\section*{Question}

Parallel tungsten lines with vertical side walls stand in an SF$_6$ plasma. The space between two neighbouring lines is a long trench of width $w$ and depth $d$, with aspect ratio $\alpha=d/w$. A narrow tungsten strip runs along the centre line of the trench floor and is insulated from the lines. Find how far its floating potential lies above that of an open, flat tungsten surface facing the same plasma.

\subsection*{Premises and conventions}

\begin{enumerate}
\item \textbf{Geometry.} The trench is infinite along $y$. Its walls are at $x=\pm w/2$, its floor at $z=0$ and its mouth at $z=d$. The strip lies at $x=0$ and its width tends to zero.
\item \textbf{Potentials.} The plasma has potential $V_p$ at the sheath edge. The strip has potential $V$. An external source holds the lines and the rest of the floor at the same $V$ and carries any net current that they collect. The strip itself exchanges charge with the plasma alone. The mouth plane is taken as the lower boundary of a planar sheath and also has potential $V$. Space charge inside the trench is set to zero. The potential inside then obeys Laplace's equation with the constant boundary value $V$, so it equals $V$ everywhere, and particles cross the trench on straight paths.
\item \textbf{Electrons.} Electrons enter the collisionless sheath with the downward half of a Maxwellian of temperature $T_e$ and density parameter $n$. Every surface absorbs all electrons that strike it and emits none.
\item \textbf{Ions.} Singly charged positive ions arrive vertically with flux $\Gamma_i$. This flux is the same at the strip and at the open surface and does not depend on $V$. Negative ions do not reach the surfaces.
\item \textbf{Reference.} The open surface faces a planar sheath with the same $V_p$, $T_e$, $n$ and $\Gamma_i$, and floats at $V_0$.
\end{enumerate}

Potentials are taken just outside the metal. All tungsten surfaces are assigned one work function, so differences between these potentials equal the voltages between the metals. The elementary charge is $e>0$, the electron mass is $m$, and fluxes are positive numbers counted towards the surface.

\section*{Solution}

\subsection*{(a) Electron flux at the trench mouth [5 marks]}

Let $u>0$ be the downward velocity component at the sheath edge and $\mathbf v_\parallel$ the component parallel to the surface. The electrons entering the sheath in the velocity element $d^2v_\parallel\,du$ carry the flux
\begin{equation}
d\Gamma=n\left(\frac{m}{2\pi k_BT_e}\right)^{3/2}
\exp\left[-\frac{m(v_\parallel^2+u^2)}{2k_BT_e}\right]u\,d^2v_\parallel\,du .
\label{eq:edge}
\end{equation}

Assume first that the sheath retards electrons or leaves their energy unchanged:
\begin{equation}
U=e(V_p-V)\ge 0 .
\label{eq:retard}
\end{equation}
The planar field conserves $\mathbf v_\parallel$. Energy conservation gives the downward component $u'$ at the mouth:
\begin{equation}
\frac{m u'^2}{2}=\frac{m u^2}{2}-U,
\qquad u'\,du'=u\,du .
\label{eq:energy}
\end{equation}
Electrons with $mu^2/2<U$ turn back. The others fill the whole range $u'>0$, because each $u'>0$ belongs to the real value $u=\sqrt{u'^2+2U/m}$.

In a steady, collisionless and laterally uniform sheath, the flux in a velocity element is the same at the edge and at the mouth. Inserting (\ref{eq:energy}) into (\ref{eq:edge}) therefore gives
\begin{equation}
d\Gamma=n\,e^{-U/k_BT_e}\left(\frac{m}{2\pi k_BT_e}\right)^{3/2}
\exp\left[-\frac{m v'^2}{2k_BT_e}\right]u'\,d^3v',
\end{equation}
where $v'^2=v_\parallel^2+u'^2$. The sheath lowers the density parameter by a Boltzmann factor and leaves the downward half-Maxwellian form intact.

Let $\theta$ be the angle between the path and the surface normal. With $u'=v'\cos\theta$ and $d^3v'=v'^2\,dv'\,d\Omega$, the speed integral is
\begin{equation}
\int_0^\infty v'^3\exp\left[-\frac{m v'^2}{2k_BT_e}\right]dv'
=2\left(\frac{k_BT_e}{m}\right)^2 .
\end{equation}
The flux per unit solid angle follows the cosine law
\begin{equation}
\frac{d\Gamma}{d\Omega}=\frac{\Gamma_m}{\pi}\cos\theta,
\qquad
\Gamma_m=\Gamma_0e^{-U/k_BT_e},
\qquad
\Gamma_0=n\sqrt{\frac{k_BT_e}{2\pi m}} .
\label{eq:cosine}
\end{equation}
Since $\int\cos\theta\,d\Omega=\pi$ over the downward hemisphere, $\Gamma_m$ is the total electron flux through the mouth, and $\Gamma_0$ is its value at $U=0$.

\subsection*{(b) Fraction admitted to the floor centre [5 marks]}

Trace an electron path backwards from the strip. If it meets a wall, it carries no electron, because the wall absorbs and does not emit. If it passes through the mouth, it carries the phase-space density found there, by Liouville's theorem for collisionless motion. The strip thus receives the angular flux (\ref{eq:cosine}) from the directions in which the mouth is visible, and none from the others.

Write the upward unit vector along the traced path as
\begin{equation}
\mathbf s=(\cos\beta\sin\psi,\ \sin\beta,\ \cos\beta\cos\psi),
\qquad -\frac{\pi}{2}<\beta,\psi<\frac{\pi}{2}.
\end{equation}
Here $\psi$ is the angle from the normal after projection on the $xz$ plane, and $\beta$ is the inclination towards the trench axis. In these coordinates
\begin{equation}
\cos\theta=\cos\beta\cos\psi,
\qquad d\Omega=\cos\beta\,d\beta\,d\psi .
\end{equation}
The traced path reaches height $d$ at $x=d\tan\psi$, whatever the value of $\beta$. It clears the walls if
\begin{equation}
|\psi|<\psi_m,\qquad \tan\psi_m=\frac{w}{2d}=\frac{1}{2\alpha}.
\end{equation}
The admitted fraction $S$ of the mouth flux is therefore
\begin{equation}
S=\frac{1}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\beta\,d\beta
\int_{-\psi_m}^{\psi_m}\cos\psi\,d\psi
=\frac{1}{\pi}\cdot\frac{\pi}{2}\cdot2\sin\psi_m
=\sin\psi_m .
\end{equation}
From $\sin\psi_m=\tan\psi_m/\sqrt{1+\tan^2\psi_m}$ follows
\begin{equation}
S=\frac{1}{\sqrt{1+4\alpha^2}} .
\label{eq:S}
\end{equation}

\textbf{Check by integration over the mouth.} A mouth element $dx\,dy$ at distance $\rho=\sqrt{x^2+y^2+d^2}$ from the floor centre has $\cos\theta=d/\rho$ and subtends $d\Omega=(d/\rho^3)\,dx\,dy$. Hence
\begin{equation}
S=\int_{-w/2}^{w/2}dx\int_{-\infty}^{\infty}
\frac{d^2\,dy}{\pi(x^2+y^2+d^2)^2}
=\int_{-w/2}^{w/2}\frac{d^2\,dx}{2(x^2+d^2)^{3/2}}
=\frac{w/2}{\sqrt{d^2+w^2/4}},
\end{equation}
which equals (\ref{eq:S}).

\subsection*{(c) Floating potential and its range [5 marks]}

A floating surface draws no net current. The vertical ions reach the strip without loss to the walls, so the two flux balances are
\begin{equation}
\Gamma_0\exp\left[-\frac{e(V_p-V_0)}{k_BT_e}\right]=\Gamma_i
\quad\text{(open surface)},
\label{eq:open}
\end{equation}
\begin{equation}
S\,\Gamma_0\exp\left[-\frac{e(V_p-V_s)}{k_BT_e}\right]=\Gamma_i
\quad\text{(strip)},
\label{eq:strip}
\end{equation}
where $V_s$ is the floating value of $V$. Dividing (\ref{eq:strip}) by (\ref{eq:open}) gives
\begin{equation}
S\exp\left[\frac{e(V_s-V_0)}{k_BT_e}\right]=1 .
\end{equation}
Taking the logarithm and using (\ref{eq:S}) yields the shading voltage
\begin{equation}
\boxed{\ \Delta V=V_s-V_0=\frac{k_BT_e}{2e}\ln\left(1+4\alpha^2\right)\ }
\label{eq:result}
\end{equation}
The fluxes $\Gamma_0$ and $\Gamma_i$ have cancelled from the difference, but they set its range. Condition (\ref{eq:retard}) requires $V_s\le V_p$. By (\ref{eq:strip}) this means $S\,\Gamma_0\ge\Gamma_i$, or
\begin{equation}
\alpha\le\alpha_{\max}=\frac12\sqrt{\left(\frac{\Gamma_0}{\Gamma_i}\right)^2-1},
\qquad \Gamma_i\le\Gamma_0 .
\label{eq:range}
\end{equation}

\textbf{Limits.} For $\alpha\to0$ the shading voltage vanishes. For $\alpha\to\infty$, with (\ref{eq:range}) still satisfied, the difference between $\Delta V$ and $(k_BT_e/e)\ln(2\alpha)$ tends to zero.

The full shading voltage (\ref{eq:result}) is compared with its deep-trench form $(k_BT_e/e)\ln(2\alpha)$, both in units of $k_BT_e/e$ and for aspect ratios that satisfy (\ref{eq:range}). The curves merge as $\alpha$ grows. Below $\alpha=1/2$ the deep-trench form turns negative, whereas the full result stays positive and levels off towards zero.

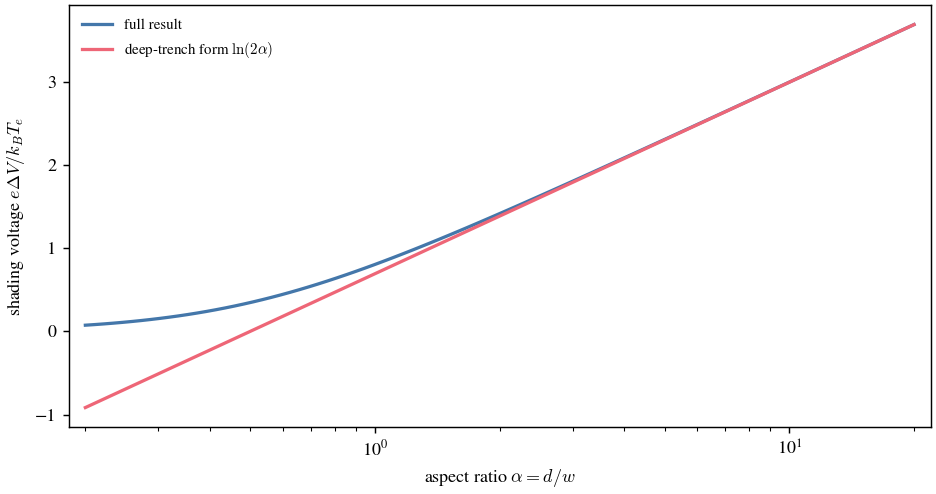

\subsection*{(d) Strip away from the centre [3 marks]}

Move the strip to $x_0$, with $|x_0|<w/2$, and keep the other premises. The limits of the $\psi$ integral now have tangents $-(w/2+x_0)/d$ and $(w/2-x_0)/d$. The admitted fraction becomes
\begin{equation}
S(x_0)=\frac12\left[h\left(\frac w2+x_0\right)+h\left(\frac w2-x_0\right)\right],
\qquad h(t)=\frac{t}{\sqrt{d^2+t^2}} .
\end{equation}
For $t>0$,
\begin{equation}
h''(t)=-\frac{3d^2t}{(d^2+t^2)^{5/2}}<0 ,
\end{equation}
so $h$ is strictly concave and $S(x_0)<h(w/2)=S(0)$ for $x_0\ne0$. The same flux balance gives $\Delta V(x_0)=-(k_BT_e/e)\ln S(x_0)$ while the sheath still retards electrons. The centre therefore has the smallest shading voltage on the floor. Towards a corner, $S\to1/(2\sqrt{1+\alpha^2})$ and
\begin{equation}
\Delta V\to\frac{k_BT_e}{2e}\ln\left(4+4\alpha^2\right).
\end{equation}

\subsection*{(e) Charging of the central strip [3 marks]}

Let the strip have a constant capacitance $c$ per unit area to a fixed potential, and let the particle fluxes follow $V$ without delay. The surrounding metal follows $V$ as before. The strip starts at $V(0)=V_0$. With (\ref{eq:strip}), its net current gives
\begin{equation}
c\,\frac{dV}{dt}=e\Gamma_i\left\{1-\exp\left[\frac{e(V-V_s)}{k_BT_e}\right]\right\}.
\label{eq:charge}
\end{equation}
Put $q=\exp[-e(V-V_s)/k_BT_e]$ and $\tau=c\,k_BT_e/(e^2\Gamma_i)$. Equation (\ref{eq:charge}) becomes linear:
\begin{equation}
\frac{dq}{dt}=-\frac{q-1}{\tau},\qquad q(0)=e^{e\Delta V/k_BT_e}=\frac1S .
\end{equation}
Its solution, written for the potential, is
\begin{equation}
V(t)=V_s-\frac{k_BT_e}{e}\ln\left[1+\left(\frac1S-1\right)e^{-t/\tau}\right].
\end{equation}
For $\alpha>0$ the potential rises monotonically from $V_0$ towards $V_s$. This confirms the sign of (\ref{eq:result}): the walls remove electrons, and the unshaded ions charge the strip positively relative to the open surface. Because $V(t)<V_s\le V_p$, condition (\ref{eq:retard}) holds throughout the charging.

\subsection*{(f) Numerical illustration [4 marks]}

Take a tungsten line array with trench width $w=$ 50 nm and depth $d=$ 200 nm. For the SF$_6$ plasma, assume $k_BT_e=$ 3 eV, an unretarded electron current density $e\Gamma_0=$ 50 mA/cm$^2$ and an ion current density $e\Gamma_i=$ 0.2 mA/cm$^2$. The results belong to this model plasma.

The aspect ratio is $\alpha=$ 4.0, and (\ref{eq:S}) gives $S=$ 0.124. The shading voltage is
\begin{equation}
\Delta V=\frac{k_BT_e}{2e}\ln(1+4\alpha^2)=6.26\ \mathrm{V}.
\end{equation}

The range is checked with the two sheath drops. Equation (\ref{eq:open}) gives $V_p-V_0=$ 16.6 V for the open surface. Subtracting $\Delta V$ leaves $V_p-V_s=$ 10.3 V for the strip. This drop is positive, so the sheath retards electrons as required. Equivalently, $\alpha$ lies below $\alpha_{\max}=$ 125.

At the strip's floating potential, the electron current density through the mouth has magnitude 1.61 mA/cm$^2$. Multiplication by $S$ gives 0.200 mA/cm$^2$ at the strip, which balances the ion current density. The floor centre therefore floats 6.26 V above the open tungsten surface.